# Minimum taper for void-free filling: comments in the margin

**The result.** A trench has mouth width $W$, depth $H$ and two walls inclined at an angle $\alpha$ from the vertical, so that it narrows downwards. The horizontal growth rate on its walls falls linearly from the mouth to a fraction $s$ of the mouth value at depth $H$. Under the premises below, the trench fills without a void if and only if

$$\tan\alpha\;\ge\;\frac{(1-s)\,W}{2H}.$$

## Comment 1. On "a trench": the premises

Depth $z$ is measured downwards from the plane of the original surface, where $z=0$ is the mouth. The premises are these.

1. The trench is long and mirror-symmetric, with straight walls and a flat floor at $z=H$. The floor has a positive width, so $0\le 2H\tan\alpha<W$.
2. On an exposed part of either wall, the film thickness measured horizontally at fixed $z$ grows at the rate
$$r(z)=r_0\left(1-q\,\frac{z}{H}\right),\qquad q=1-s,\qquad 0<s\le 1.$$
The mouth rate $r_0>0$ may vary with time. The fraction $s$ is constant.
3. Reactant enters through the mouth alone. When the two wall films meet at some depth, growth below that depth stops, and any space still open there is a void.
4. The floor film has a flat top and a thickness $B$ that does not decrease with time. When the wall films meet at the mouth, $B<H$.
5. Above the mouth plane, the film on either edge reaches no farther towards the midplane than the film at $z=0$ does.

Premise 5 excludes a bridge above the mouth. Premise 4 excludes a trench that its floor film fills before the mouth can close.

## Comment 2. On "closes": the gap as a function of depth and time

Let $U$ be the horizontal film thickness on one wall at the mouth, that is, the time integral of $r_0$. The thickness at depth $z$ is then $U(1-qz/H)$. The empty trench has the width $W-2z\tan\alpha$, because each wall moves inwards by $z\tan\alpha$. Two films grow into this width, so the gap that remains is

$$g(z)=W-2z\tan\alpha-2U\left(1-q\,\frac{z}{H}\right).$$

Three pure numbers shorten the algebra:

$$y=\frac{z}{H},\qquad p=\frac{2H\tan\alpha}{W},\qquad m=\frac{2U}{W}.$$

Here $p$ is the fraction of the mouth width that the taper removes by the floor, and $m$ runs from 0 at the start to 1 when the mouth closes. Division of the gap by $W$ gives

$$G(y,m)=\frac{g}{W}=1-py-m(1-qy).$$

Where this formula gives a negative value, the films have already met and the real gap is zero. Since $1-qy\ge s>0$, $G$ falls steadily as $m$ grows, so a depth that has closed does not reopen.

## Comment 3. On "only if": too little taper leaves a void

Suppose $p<q$. Before the mouth closes, $m<1$. At the two ends of the wall,

$$G(0,m)=1-m>0,$$
$$G(1,m)=(1-p)-m(1-q)>(1-q)(1-m)>0.$$

The second line uses $1-p>1-q$. As $G$ is linear in $y$ and positive at both ends, it is positive at every depth between them. No depth therefore closes before the mouth does.

At $m=1$ the gap is

$$G(y,1)=1-py-(1-qy)=(q-p)\,y.$$

It vanishes at the mouth and is positive at every $y>0$. By premise 4 the floor film has not reached the mouth, so part of this gap is still empty. By premise 3 it stays empty. Hence $p\ge q$ is necessary.

## Comment 4. On the missing "if": enough taper leaves none

Suppose $p\ge q$. While $m<1$, the gap is positive at $y=0$ and linear in $y$. A straight line that starts positive can cross zero once at most. The open depths therefore form one unbroken interval that begins at the mouth. The floor film can shorten this interval from below, but cannot cut it in two. By premise 5 nothing bridges it from above. Every open space is thus connected to the reactant supply until the mouth closes.

At $m=1$ the formula gives $G=(q-p)y\le 0$ at every depth, so no open space is left. Hence $p\ge q$ is also sufficient. With the definitions of $p$ and $q$ restored,

$$\frac{2H\tan\alpha}{W}\ge 1-s
\quad\Longleftrightarrow\quad
\tan\alpha\ge\frac{(1-s)W}{2H}.$$

## Comment 5. On the order of closing

The same result follows from closing times. If $r_0$ is constant, depth $y$ closes on its own after the time

$$t(y)=\frac{W}{2r_0}\,\frac{1-py}{1-qy},\qquad
\frac{dt}{dy}=\frac{W}{2r_0}\,\frac{q-p}{(1-qy)^2}.$$

The sign of the derivative is the same at all depths. For $p>q$ deeper sections close earlier, and for $p<q$ they close later. This is why a comparison of the floor with the mouth suffices for a linear rate profile.

The closing time relative to that of the mouth, $t(y)/t(0)$, is plotted against depth for constant $r_0$, an assumed $s=$ 0.98 and three values of $p$. With vertical walls the curve rises from the mouth downwards, so the mouth closes first; at $p=2q$ it falls, and the mouth closes last. The level line at $p=q$ separates the two cases.

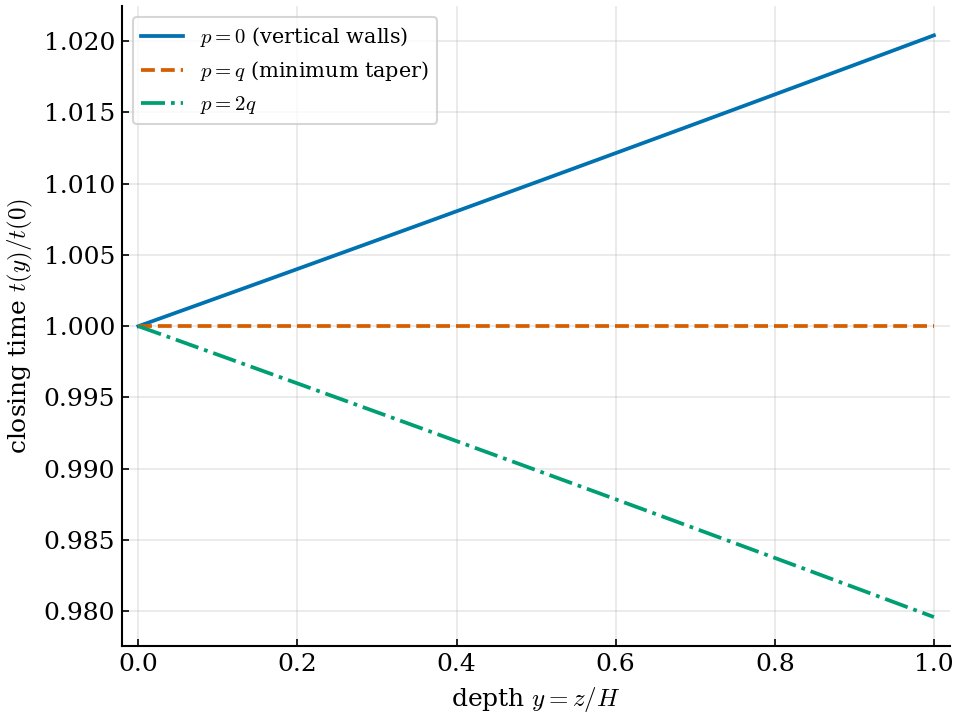

For $p>q$ the depth at which the wall films are just meeting follows from $G=0$:

$$y_c=\frac{1-m}{p-qm},\qquad
\frac{dy_c}{dm}=\frac{q-p}{(p-qm)^2}<0.$$

The contact line moves upwards and reaches the mouth at $m=1$. It enters the trench at $y_c=1$, when $m=(1-p)/(1-q)$, unless the floor film already covers that depth.

## Comment 6. On the equality sign

At $p=q$ the gap factorises:

$$G=(1-m)(1-qy).$$

All depths that the floor film has not covered close at the same moment. The films meet in a plane and enclose no volume, so the equality belongs to the void-free side. In this limiting trench the local width and the local growth rate have the same profile, $w(z)/W=r(z)/r_0$, and the floor width is $sW$.

This gives a second form of the criterion: the floor may be at most $s$ times as wide as the mouth. If the floor width $W_b$ is prescribed instead of the mouth width, then $W\ge W_b/s$, and

$$\tan\alpha=\frac{W-W_b}{2H}\ge\frac{(1-s)\,W_b}{2sH}.$$

The factor $s$ in the denominator appears because a larger taper now also widens the mouth.

## Comment 7. On the factor 2

The angle $\alpha$ belongs to one wall, and both walls are inclined. If one wall is vertical and the other inclined at $\alpha$, the empty width is $W-z\tan\alpha$, while two films still grow into it. The gap keeps its form with $p=H\tan\alpha/W$, and the arguments of Comments 3 and 4 apply with this $p$. The condition becomes

$$\tan\alpha\ge\frac{(1-s)W}{H},$$

so the single inclined wall needs twice the tangent.

## Comment 8. On "horizontal": the normal growth rate

A film grows along the normal to its surface, whereas the criterion uses the horizontal rate. The surface of one wall film lies at the distance

$$X(z)=\frac W2-z\tan\alpha-U\left(1-q\,\frac zH\right)$$

from the midplane. This is linear in $z$, so the surface stays straight. Its angle $\beta$ from the vertical obeys

$$\tan\beta=-\frac{\partial X}{\partial z}=\tan\alpha-\frac{qU}{H}.$$

The normal rate is the horizontal rate times $\cos\beta$. At a given instant $\beta$ is the same at all depths, so the factor cancels from the ratio of two rates. The fraction $s$ is therefore also the ratio of the normal rates at $z=H$ and $z=0$, taken at the same instant; where the floor film covers $z=H$, the linear law is extended to that depth.

The formula for $\beta$ also gives the criterion a geometrical meaning. Growth turns the film surface towards an overhang. At mouth closure $U=W/2$, and

$$\tan\beta=\tan\alpha-\frac{(1-s)W}{2H}.$$

The minimum taper is the one for which the film surface has just become vertical when the mouth closes.

## Comment 9. On a coverage that changes during the fill

Let $q$ now depend on the thickness already deposited, with $0\le q(U)<1$. The term $qU$ in the gap is replaced by an integral:

$$g(z)=W-2U-2z\left(\tan\alpha-\frac1H\int_0^U q(U')\,dU'\right).$$

This is still linear in $z$, and it still falls with $U$ at every depth. The reasoning of Comments 3 and 4 carries over, and evaluation at $U=W/2$ gives

$$\tan\alpha\ge\frac{\bar q\,W}{2H},\qquad
\bar q=\frac2W\int_0^{W/2}q(U)\,dU.$$

The relevant coverage is thus the average over deposited thickness. If $q$ rises in proportion to $U$ from zero to a final value $q_1$, then $\bar q=q_1/2$, and the required tangent is half of what the final coverage alone would suggest.

## Comment 10. On "linearly"

The coverage at the floor does not fix the taper unless the profile between mouth and floor is known. Take the rate profile

$$\frac{r}{r_0}=f(y)=1-q(2y-y^2),\qquad 0<q<\tfrac12.$$

It has the same end values, 1 and $s$, but falls more steeply near the mouth. The closing time is proportional to $(1-py)/f$, and its derivative is

$$\frac{d}{dy}\,\frac{1-py}{f}=\frac{2q-p-2qy+pqy^2}{f^2}.$$

The numerator equals $-(p-2q)-qy(2-py)$. For $2q\le p<1$ it is negative at every $y>0$ in the trench, so closing proceeds upwards. For $p<2q$ it is positive near the mouth, so the mouth closes before the sections just below it and a void forms. The condition is now $p\ge 2q$, which is twice the taper of the linear profile with the same $s$.

## Comment 11. On the size of the void

If $p<q$, the void at mouth closure has the width $W(q-p)z/H$ and extends from the mouth down to the floor film at $z=H-B$. Its cross-section is a triangle of area

$$A=\int_0^{H-B}\frac{W(q-p)z}{H}\,dz=\frac{W(q-p)(H-B)^2}{2H}.$$

The widest part lies at the bottom, on top of the floor film.

## Comment 12. A numerical illustration: polysilicon in a deep trench

A model trench of depth $H=$ 5000 nm and mouth width $W=$ 1000 nm is to be filled with polysilicon. The coverage is assumed to be $s=$ 0.98, with the linear profile of premise 2. The minimum taper is

$$\tan\alpha_{\min}=\frac{(1-s)W}{2H},$$

which gives $\tan\alpha_{\min}=$ 0.00200, or $\alpha_{\min}=$ 0.115°. The floor of this limiting trench is 980 nm wide, which is 20 nm less than the mouth.

For comparison, let the walls be vertical, so that $p=0$. The floor film is assumed to grow upwards at $s$ times the horizontal mouth rate. At mouth closure its thickness is $B=sW/2=$ 490 nm, which is less than $H$, as premise 4 requires. The void then has a greatest width of

$$\frac{(1-s)W(H-B)}{H},$$

which is 18.0 nm, and a cross-section of 4.07 × 10⁴ nm². In this model, a taper of 0.115° on each wall removes that void.